\section*{Problem: how much benzotriazole keeps the film?}

A copper surface is cleaned at pH $8$ and $298.15$ K in a model ethylenediamine (en) solution. Benzotriazole, BTAH, can hold a Cu(I)BTA film on the metal, while en binds Cu(II) and favours dissolution. Find the smallest benzotriazole concentration that gives the film a stability window, and the width of the window at the stated dose.

\textbf{Given conditions}
\begin{itemize}
\item Total dissolved Cu(II): $C=0.001$ mol/m$^3$, which is one micromole per litre.
\item Ethylenediamine not bound to copper, summed over en, enH$^+$ and enH$_2^{2+}$: $L_T=10$ mol/m$^3$.
\item Benzotriazole dose, dissolved as BTAH and BTA$^-$: $B=2$ mol/m$^3$.
\end{itemize}

\textbf{Assumed model parameters}
\begin{itemize}
\item Standard reduction potentials against the standard hydrogen electrode: $E_1=0.10$ V and $E_2=0.58$ V for
\begin{equation}
\begin{array}{rl}
(1) & \mathrm{CuBTA+H^++e^-\rightleftharpoons Cu+BTAH}\\
(2) & \mathrm{Cu^{2+}+BTAH+e^-\rightleftharpoons CuBTA+H^+}
\end{array}
\end{equation}
\item Acid constants: $pK_1=7.0$ for enH$_2^{2+}$, $pK_2=10.0$ for enH$^+$, $pK_B=8.2$ for BTAH.
\item Overall formation constants of Cu(en)$^{2+}$ and Cu(en)$_2^{2+}$: $\log_{10}\beta_1=10.5$ and $\log_{10}\beta_2=19.5$.
\end{itemize}

The standard concentration is $c^\circ=1000$ mol/m$^3$. Activity coefficients are one, and the solids are pure. The copper species in the model are Cu, CuBTA, Cu$^{2+}$ and the two en complexes.

\section*{Solution}

\subsection*{Step 1. Find the two edges}

Write $b=[\mathrm{BTAH}]$, $H=[\mathrm{H^+}]=c^\circ 10^{-\mathrm{pH}}$ and $u=[\mathrm{Cu^{2+}}]$. The Nernst equation gives
\begin{equation}
E_-=E_1+\frac{RT}{F}\ln\frac{H}{b},\qquad
E_+=E_2+\frac{RT}{F}\ln\frac{u\,b}{c^\circ H}.
\end{equation}
Below $E_-$ the film is reduced to metal. Above $E_+$ it is oxidised to Cu(II). It is stable in between, provided that $E_+>E_-$.

\textbf{Pause and predict.} Which way does each edge move when $b$ rises?

$E_-$ falls and $E_+$ rises, by the same amount. Benzotriazole therefore opens the window from both sides:
\begin{equation}
E_+-E_-=E_2-E_1+\frac{RT}{F}\ln\frac{u\,b^2}{c^\circ H^2}.
\end{equation}

\subsection*{Step 2. Solve for the threshold}

Let $A=C/u$ be the complexation factor, the ratio of total Cu(II) to free Cu$^{2+}$. Setting $E_+-E_->0$ and substituting $u=C/A$ gives
\begin{equation}
b>b_c=H\left(\frac{A\,c^\circ}{C}\right)^{1/2}
\exp\!\left[\frac{F(E_1-E_2)}{2RT}\right].
\end{equation}
The square root comes from $b^2$ in the window width. The ratio $c^\circ/C$ has no unit, so $b_c$ has the unit of $H$.

As a check, subtract reaction (2) from reaction (1):
\begin{equation}
\mathrm{2\,CuBTA+2\,H^+\rightleftharpoons Cu+Cu^{2+}+2\,BTAH}.
\end{equation}
Its equilibrium constant is $\exp[F(E_1-E_2)/RT]$, and its reaction quotient is $ub^2/(c^\circ H^2)$. Equating the two returns $b=b_c$: at the threshold the film is in equilibrium with its disproportionation products.

\subsection*{Step 3. Find the complexation factor}

\textbf{Pause and predict.} Should $L_T$ go straight into the formation constants?

No. They refer to unprotonated en, whose concentration $L$ follows from the acid equilibria:
\begin{equation}
L=\frac{L_T}{1+10^{pK_2-\mathrm{pH}}+10^{pK_1+pK_2-2\mathrm{pH}}}
=0.0901\ \mathrm{mol/m^3}.
\end{equation}
Adding the three forms of Cu(II) and dividing by $u$ gives
\begin{equation}
A=1+\beta_1\frac{L}{c^\circ}+\beta_2\left(\frac{L}{c^\circ}\right)^2=2.57 \times 10^{11}.
\end{equation}

\subsection*{Step 4. Insert the numbers}

The three factors of $b_c$ are
\begin{equation}
\begin{array}{rcl}
H&=&1.00 \times 10^{-5}\ \mathrm{mol/m^3},\\[4pt]
(A\,c^\circ/C)^{1/2}&=&5.07 \times 10^{8},\\[4pt]
\exp[F(E_1-E_2)/(2RT)]&=&8.77 \times 10^{-5}.
\end{array}
\end{equation}
Their product is
\begin{equation}
b_c=0.444\ \mathrm{mol/m^3}
\end{equation}
of neutral BTAH. One mol/m$^3$ equals one mmol/L.

\textbf{Pause and predict.} Is the required total benzotriazole larger or smaller than $b_c$?

Larger, because part of it is present as BTA$^-$. The acid equilibrium gives $[\mathrm{BTA^-}]/b=10^{\mathrm{pH}-pK_B}$, so
\begin{equation}
B_c=b_c\left(1+10^{\mathrm{pH}-pK_B}\right)
=0.725\ \mathrm{mol/m^3}.
\end{equation}

\subsection*{Step 5. Test the dose}

The dose $B=2$ mol/m$^3$ exceeds $B_c$, so a window exists. At fixed pH, $b/b_c=B/B_c$, and the width from Step 1 becomes
\begin{equation}
E_+-E_-=\frac{2RT}{F}\ln\frac{B}{B_c}
=52.1\ \mathrm{mV}.
\end{equation}
The separate edges are $E_-=-0.201$ V and $E_+=-0.149$ V against the standard hydrogen electrode.

Step 5 is illustrated by plotting both edges against the total dissolved benzotriazole $B$, with pH $8$, $298.15$ K, $C=0.001$ mol/m$^3$ and $L_T=10$ mol/m$^3$ held fixed. The edges cross at $B_c=0.725$ mol/m$^3$. To the left of the crossing $E_+$ lies below $E_-$ and the film has no window; to the right the film is stable between the curves, and the window widens as $B$ rises.

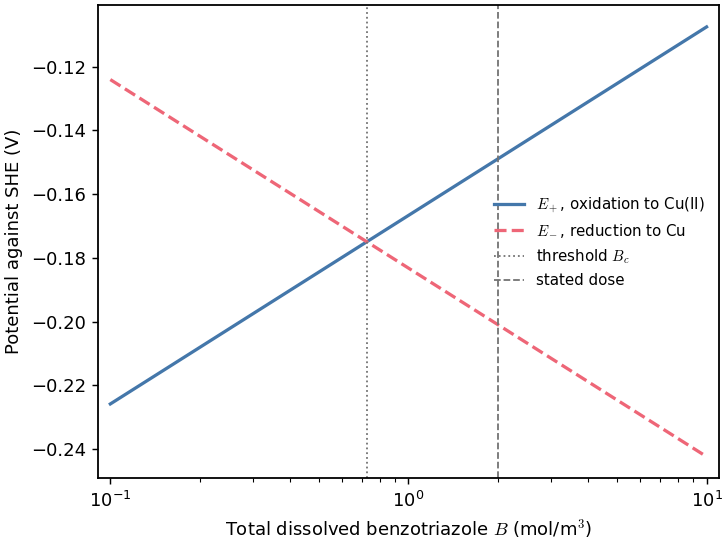

\textbf{Answer.} In this model the film needs more than $0.444$ mmol/L of neutral BTAH, or $0.725$ mmol/L of total dissolved benzotriazole. The stated dose gives a window $52.1$ mV wide.